\section*{Frenkel recombination in a closed, uniform region}

Interstitials and vacancies that can only annihilate or form in pairs settle at $C_IC_V=K$, with $K=C_I^*C_V^*$. Their final concentrations depend on the initial excess, and the model below shows this with two concentrations and one reaction.

\subsection*{Model}

Consider a uniform silicon region at 1100\,$^\circ$C with a vacancy excess left by nitridation. At $t=0$ the injection stops. From then on the region has no defect sources or sinks other than the pair reaction, and $k_r$ and $K$ are constant:
\begin{equation}
\frac{dC_I}{dt}=\frac{dC_V}{dt}=-k_r\,(C_IC_V-K).
\label{eq:rate}
\end{equation}

All defect parameters are assumed, so the numbers belong to the model:
\begin{itemize}
\item equal equilibrium concentrations $C_I^*=C_V^*=C^*$, with $C^*=$ 10¹⁴ cm$^{-3}$;
\item recombination coefficient $k_r=$ 10⁻¹⁴ cm$^3$\,s$^{-1}$;
\item initial values $C_I=C^*$ and $C_V=\tfrac{5}{2}C^*$.
\end{itemize}

\subsection*{Solving the model}

Set $u=C_I/C^*$, $v=C_V/C^*$ and $\tau=k_rC^*t$. Both concentrations change at the same rate, so $u-v$ keeps its initial value $-\tfrac{3}{2}$. Substituting $v=u+\tfrac{3}{2}$ leaves one equation:
\begin{equation}
\frac{du}{d\tau}=-\left(u^2+\tfrac{3}{2}u-1\right)=-\left(u-\tfrac{1}{2}\right)(u+2).
\end{equation}
It follows that
\begin{equation}
\frac{d}{d\tau}\ln\frac{u-\frac{1}{2}}{u+2}=-\frac{5}{2} .
\end{equation}
The ratio inside the logarithm starts at $\tfrac{1}{6}$. Solving for $u$ gives
\begin{equation}
u(\tau)=\frac{3+2e^{-5\tau/2}}{6-e^{-5\tau/2}},\qquad v(\tau)=u(\tau)+\tfrac{3}{2} .
\label{eq:model}
\end{equation}
The end state is $u=\tfrac{1}{2}$, $v=2$. The product is back at its equilibrium value, but neither concentration is.

Whereas the product $uv$ relaxes to its equilibrium value, $u$ moves away from equilibrium and $v$ stays above it. All three are plotted against $\tau$ for the initial values $u=1$ and $v=\tfrac{5}{2}$.

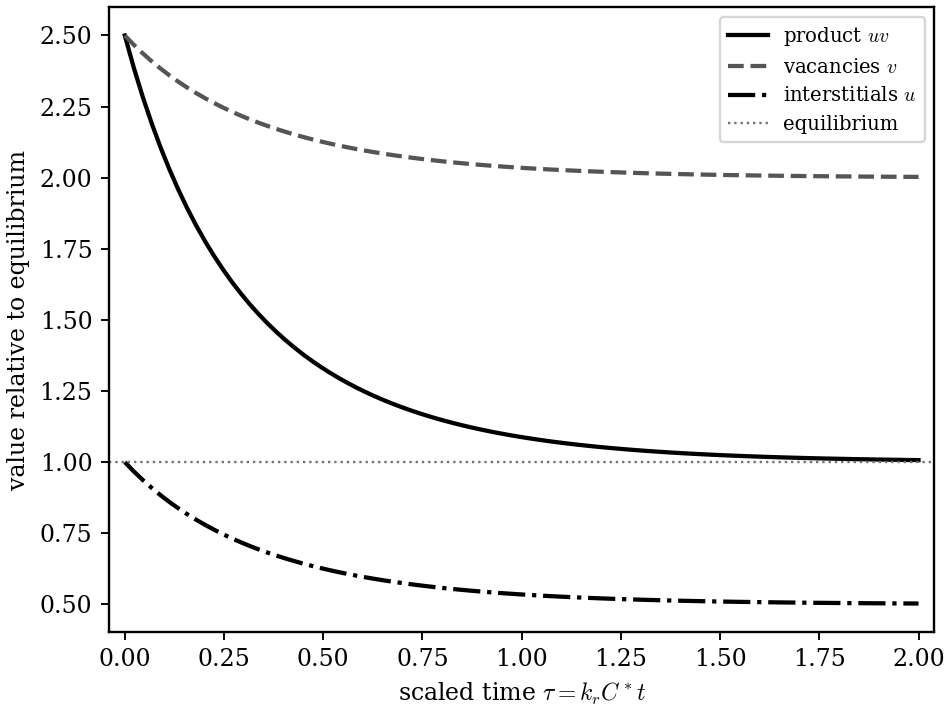

\subsection*{General statement}

For any non-negative initial concentrations and $k_r,K>0$, define
\begin{equation}
d=C_I-C_V,\qquad S=2\sqrt{(d/2)^2+K}.
\end{equation}
Equation \eqref{eq:rate} conserves $d$. Setting its right side to zero gives $C_I^2-dC_I-K=0$, whose one positive root is
\begin{equation}
C_I^\infty=\frac{d+S}{2},\qquad C_V^\infty=C_I^\infty-d=\frac{S-d}{2}.
\end{equation}
The deviation $\delta=C_I-C_I^\infty$ obeys
\begin{equation}
\frac{d\delta}{dt}=-k_r\,\delta\,(S+\delta).
\label{eq:delta}
\end{equation}
For $\delta\neq0$, the substitution $w=1/\delta$ makes this linear, $dw/dt=k_r(Sw+1)$. With $\delta_0=\delta(0)$ the solution is
\begin{equation}
\delta(t)=\frac{S\,\delta_0\,e^{-k_rSt}}{S+\delta_0\left(1-e^{-k_rSt}\right)},
\label{eq:general}
\end{equation}
which also covers $\delta_0=0$. Since $S+\delta_0=C_I(0)+(S-d)/2>0$, the denominator stays positive and $\delta\to0$. For $|\delta|\ll S$, equation \eqref{eq:delta} reduces to exponential decay at the rate $k_rS$.

\subsection*{Comparison}

The model has $d=-\tfrac{3}{2}C^*$, $S=\tfrac{5}{2}C^*$ and $\delta_0=\tfrac{1}{2}C^*$. Inserting these in \eqref{eq:general} reproduces \eqref{eq:model}.

\begin{center}
\begin{tabular}{lll}
\hline
General & Model & Value \\
\hline
$C_I^\infty=(d+S)/2$ & $C^*/2$ & 5.00 × 10¹³ cm$^{-3}$ \\
$C_V^\infty=(S-d)/2$ & $2C^*$ & 2.00 × 10¹⁴ cm$^{-3}$ \\
Final rate $k_rS$ & $\tfrac{5}{2}k_rC^*$ & 2.50 s$^{-1}$ \\
Initial rate $k_r(S+\delta_0)$ & $3k_rC^*$ & 3 s$^{-1}$ \\
\hline
\end{tabular}
\end{center}

Here ``rate'' means $-\dot\delta/\delta$. It starts above $k_rS$ because $\delta_0>0$. From \eqref{eq:general}, the deviation halves when $e^{-k_rSt}=(S+\delta_0)/(2S+\delta_0)$, so
\begin{equation}
t_{1/2}=\frac{1}{k_rS}\ln\frac{2S+\delta_0}{S+\delta_0}.
\end{equation}
This is 0.242 s, shorter than the 0.277 s obtained from $\ln 2/(k_rS)$.